A flat disc of radius 8 cm sits inside a hollow sphere of radius 10 cm, its rim touching the wall. It emits vapour evenly over its area, following the cosine law, and the atoms fly straight and stick where they land. The calculated curves compare the coating above the disc with an even one. For the coloured curves, one half of the disc's area emits the entire mass.

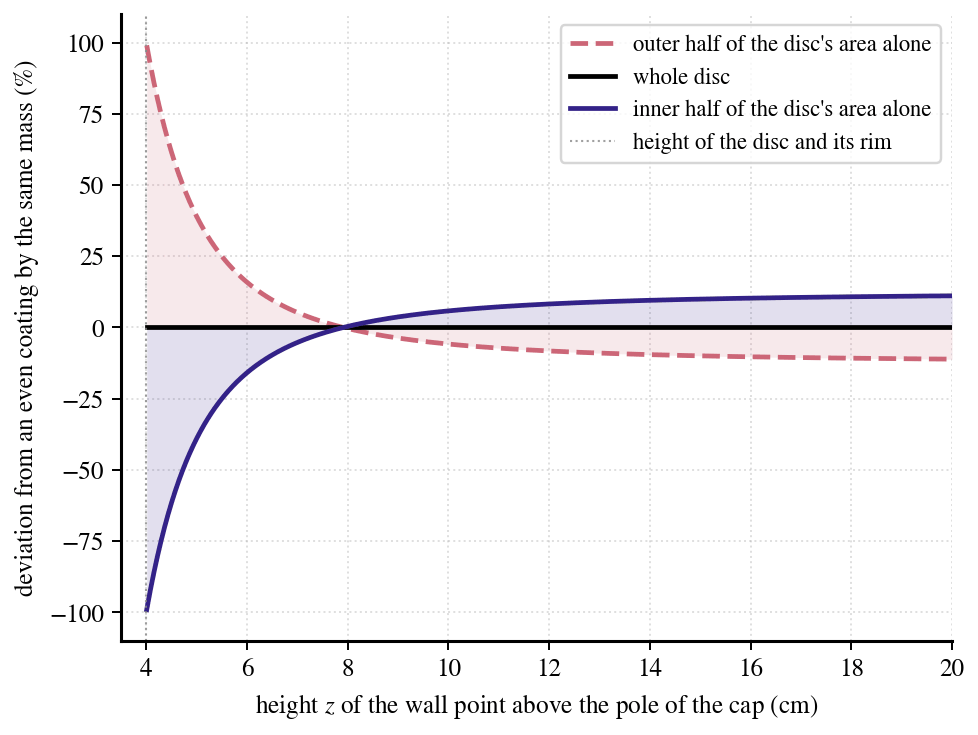

The coloured curves are mirror images. The whole disc sends half its mass from each region, so its coating is their average, the black line.

**Prediction: keep the total mass fixed, but let the inner half emit three quarters of it, evenly over its own area.** The black line should then bend into

$$\tfrac34\,\delta_{\rm in}+\tfrac14\,\delta_{\rm out}=\tfrac12\,\delta_{\rm in},$$

where $\delta_{\rm in}$ and $\delta_{\rm out}=-\delta_{\rm in}$ are the deviations drawn in blue and in dashed salmon. The new line is the blue curve at half its height. At $z=5$ cm, where blue reads about −39%, the coating should be about 20% too thin. Just above the rim the shortage should approach 50%, because the wall there sees the inner half edge-on and receives almost nothing from it.

One point of the black line should not move. Find the height where the coloured curves meet: there, a gram from either region leaves the same coating, so shifting mass between the regions changes nothing. Any other split would turn the line about this same pivot.

Such a pivot has to exist. All the vapour lands on the wall above the disc, and on a sphere, slices of equal height have equal wall area. A shortage at low $z$ must therefore be repaid higher up, with equal blue-shaded areas below and above zero. The blue curve, starting deep in the negative, has to cross zero somewhere, and its mirror image crosses with it.